# Minimum word-line swing of a capacitorless gain cell

**The statement.** A write transistor, gated by the word line, joins a bit line to a storage node. The node is the gate of a read transistor, taken as a constant capacitance $C$ whose sole current path is the write transistor. Writing must move the node by $V_w$ within a time $t_w$. Holding may lose at most $V_h$ in a time $t_h>t_w$. If the transistor needs a gate voltage of at least $S$ per decade of current, the word-line swing $\Delta V_G=V_{\rm on}-V_{\rm off}>0$ obeys

$$\Delta V_G\ge S\log_{10}R,\qquad R=\frac{t_hV_w}{t_wV_h},\tag{1}$$

under the three premises listed below.

**Where $R$ comes from.** The mean write current is at least $CV_w/t_w$, and the mean holding current is at most $CV_h/t_h$. Their quotient is $R$, and $C$ cancels. These currents flow over different ranges of node voltage, whereas $S$ compares currents at fixed source and drain potentials. The step from ratio to swing therefore needs a proof.

**The premises.**

1. Writing and holding both start with the node at $V_1$ and the bit line at zero, with $0<V_h<V_w<V_1$.
2. The discharging current $I(V_G,V)$ is positive and does not decrease with the node voltage $V$.
3. At each fixed $V$, $\partial\log_{10}I/\partial V_G\le1/S$.

**The proof.** The node falls by $D$ in the time

$$\tau(V_G,D)=C\int_{V_1-D}^{V_1}\frac{dV}{I(V_G,V)}.\tag{2}$$

By premise 2, $\tau/D$ does not decrease with $D$. By premise 3, $I(V_{\rm on},V)\le10^{\Delta V_G/S}I(V_{\rm off},V)$. Hence

$$\frac{t_w}{V_w}\ge\frac{\tau(V_{\rm on},V_w)}{V_w}\ge\frac{\tau(V_{\rm on},V_h)}{V_h}\ge10^{-\Delta V_G/S}\,\frac{\tau(V_{\rm off},V_h)}{V_h}\ge10^{-\Delta V_G/S}\,\frac{t_h}{V_h}.$$

The two ends of this chain give (1).

**A channel of one level.** Let the channel be one sharp, spinless level of energy $\varepsilon=\varepsilon_0-qV_G/n$, independent of the other terminal voltages. Here $q$ is the elementary charge and $n\ge1$ is a constant. Energies are measured from the Fermi energy of a grounded contact. A contact at potential $V$ and temperature $T$ then has Fermi energy $-qV$, and its occupation at the energy of the level is

$$f(V)=\frac1{1+a\,e^{V/u}},\qquad a=e^{\varepsilon/k_BT},\qquad u=\frac{k_BT}{q}.$$

Raising the gate voltage lowers $a$. The level exchanges electrons at the same rate $\Gamma$ with the node and with the bit line, which is at $V_B$. Its occupation $P$ obeys

$$\dot P=\Gamma[f(V_B)-P]+\Gamma[f(V)-P].$$

Take $V$ as continuous and $P$ as stationary at each $V$, so that $P=[f(V_B)+f(V)]/2$. Electrons enter the node at the rate $\Gamma[P-f(V)]$, which gives

$$C\dot V=-I,\qquad I=I_0[f(V_B)-f(V)],\qquad I_0=\frac{q\Gamma}{2}.\tag{3}$$

**What “best swing” means here.** With $V_B=0$ and $x=e^{V/u}$,

$$I=I_0\frac{a(x-1)}{(1+a)(1+ax)},\qquad\frac{\partial\ln I}{\partial V_G}=\frac{1-f(0)-f(V)}{nu}.$$

The current grows with $V$, so premise 2 holds. The slope stays below $1/(nu)$ and tends to it as the level empties. Premise 3 therefore holds with $S=nu\ln10$.

**The discharge in closed form.** Insert this current in (2), with $dV=u\,dx/x$ and

$$\frac{1+ax}{x(x-1)}=\frac{1+a}{x-1}-\frac1x.$$

The result is

$$\tau=\frac{C}{I_0}(1+a)\left[D+\left(1+\frac1a\right)\lambda\right],\qquad\lambda=u\ln\frac{1-e^{-V_1/u}}{1-e^{-(V_1-D)/u}}.\tag{4}$$

The positive voltage $\lambda$ comes from the reverse flow $f(V)$ in (3). Write $\lambda_w$ for its value at $D=V_w$.

**Solving for the gate levels.** Set $\tau=t$ and $Q=I_0t/C$. Equation (4) becomes $(D+\lambda)a^2-(Q-D-2\lambda)a+\lambda=0$, with roots

$$a_\pm(t,D)=\frac{Q-D-2\lambda\pm\sqrt{(Q-D)^2-4\lambda Q}}{2(D+\lambda)}.\tag{5}$$

They are real and positive for $Q\ge(\sqrt{D+\lambda}+\sqrt\lambda)^2$, a condition that sets the shortest write time. Between the roots, $\tau<t$. The lowest gate voltage that writes in time thus has $a_{\rm on}=a_+(t_w,V_w)$. At that gate voltage the node loses $V_h$ in less than $t_h$, so holding requires raising $a$ at least to $a_{\rm off}=a_+(t_h,V_h)$. The model's minimum swing is

$$\Delta V_{\min}=S\log_{10}\frac{a_+(t_h,V_h)}{a_+(t_w,V_w)}.\tag{6}$$

**When the bound is reached.** Let $V_1/u\to\infty$ at fixed $V_w$ and $V_h$. Then $\lambda\to0$, the current is independent of $V$, and $a_+=Q/D-1$. Define the load $\eta=CV_w/(I_0t_w)$, with $0<\eta<1$. Then $a_{\rm on}=1/\eta-1$ and $a_{\rm off}=R/\eta-1$, so

$$\Delta V_{\min}=S\log_{10}\frac{R-\eta}{1-\eta}.\tag{7}$$

Since $R>1$, this exceeds $S\log_{10}R$, and it tends to that value as $\eta\to0$. The bound (1) therefore cannot be raised under its premises. In this limit of large $V_1$ the load equals $f(0)$ during writing, so the excess in (7) is the cost of partly filling the level. The capacitance, absent from (1), returns through $\eta$.

**Numbers for an analog weight.** Let an InGaZnO weight cell be specified to droop by at most 10 mV in 3600 s, one hour, at 300 K. Take $V_1$ = 0.6 V, $V_w$ = 0.5 V and $t_w$ = 1000 ns. Represent its write transistor by the one-level model, with the assumed parameters $C$ = 10 fF, $n$ = 1.2 and $\Gamma$ = 1000 ns⁻¹. Results that use these parameters belong to the model, not to InGaZnO.

The mean currents must be at least 5 nA for writing and at most 2.78 × 10⁻²⁰ A for holding, a span of 11.3 decades. The model has $S$ = 71.4 mV per decade, $I_0$ = 80.1 nA and $\lambda_w$ = 0.546 mV. Its shortest write time is 66.7 ns. The level lies at 0.0700 eV for writing and at 0.742 eV for holding. The table compares (6) with (1) for this write time and two others.

| $t_w$ (ns) | $R$ | $\eta$ | Bound (1) (V) | Model (6) (V) | Excess (mV) |
|---|---|---|---|---|---|
| 100 | 1.80 × 10¹² | 0.624 | 0.8754 | 0.9060 | 30.6 |
| 1000 | 1.80 × 10¹¹ | 0.0624 | 0.8040 | 0.8060 | 2.04 |
| 10000 | 1.80 × 10¹⁰ | 0.00624 | 0.7326 | 0.7328 | 0.229 |

The excess is positive in each row and shrinks with the load. In the middle row, (7) accounts for 2.00 mV of it, and the rest comes from the reverse flow.

**Writing upward costs more.** Let the node rise from $V_2=V_1-V_w$ to $V_1$ with the bit line at $V_B=V_1+V_2$, and give this direction its own word-line level. The node is now the source, and its rise throttles the current. Put $V'=V_B-V$ and $a'=e^{-V_B/u}/a$. The identity $1/(1+z)=1-1/(1+1/z)$ turns (3) into the discharge already solved, with $V'$ falling from $V_1$ to $V_2$ and $a'$ in place of $a$.

The lowest gate voltage now corresponds to $a'=a_-(t_w,V_w)$. Since $a_+a_-=\lambda_w/(V_w+\lambda_w)$, it lies above the downward write level by

$$\delta=n\left[V_B-u\ln\left(1+\frac{V_w}{\lambda_w}\right)\right].\tag{8}$$

This shift is independent of $C$, $\Gamma$ and $t_w$, provided the write is feasible. With $V_B$ = 0.70 V it is 0.628 V. For $t_w$ = 1000 ns, a cell written in both directions thus needs a swing of 1.43 V, against the bound of 0.804 V. Satisfying (1) is not sufficient.

**Premise 1 cannot be dropped.** Write downward as before, but park the bit line at $V_2$ during holding. In (3) this is equivalent to a grounded bit line with $a$ replaced by $ae^{V_2/u}$ and $V$ by $V-V_2$. The holding level becomes $a_{\rm off}=e^{-V_2/u}a_+(t_h,V_h)$, where $\lambda$ is evaluated with $V_1-V_2$ in place of $V_1$. For $t_w$ = 1000 ns the swing drops to 0.686 V, below the value of (1). The cell still delivers the current ratio $R$, because the raised source potential supplies part of it.

The minimum swing (6) hugs the bound (1) for slow writes and peels away from it as $t_w$ approaches the shortest write time, 66.7 ns. The plot shows both against $t_w$, with the hold specification and all other parameters of the weight cell fixed. Writing in both directions lifts the model curve by $\delta$ = 0.628 V, while parking the bit line at $V_2$ = 0.10 V lowers it by 0.12 V, which puts it below the bound throughout the range shown.

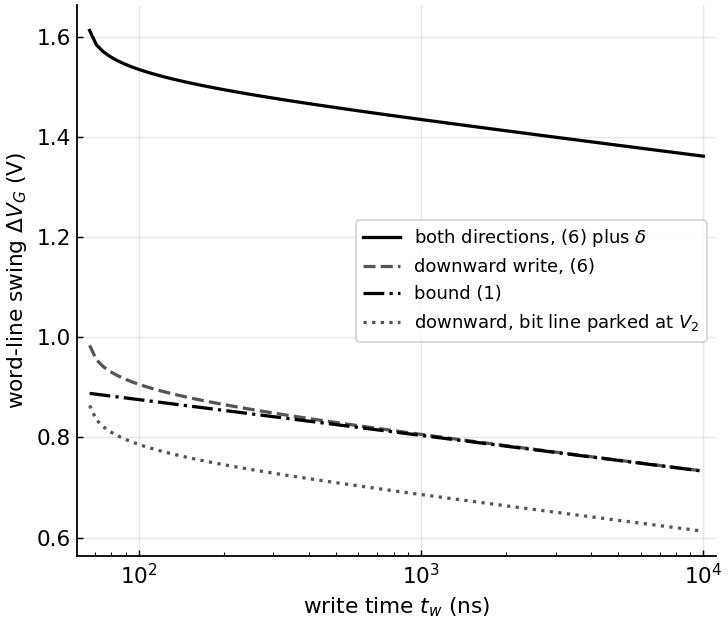

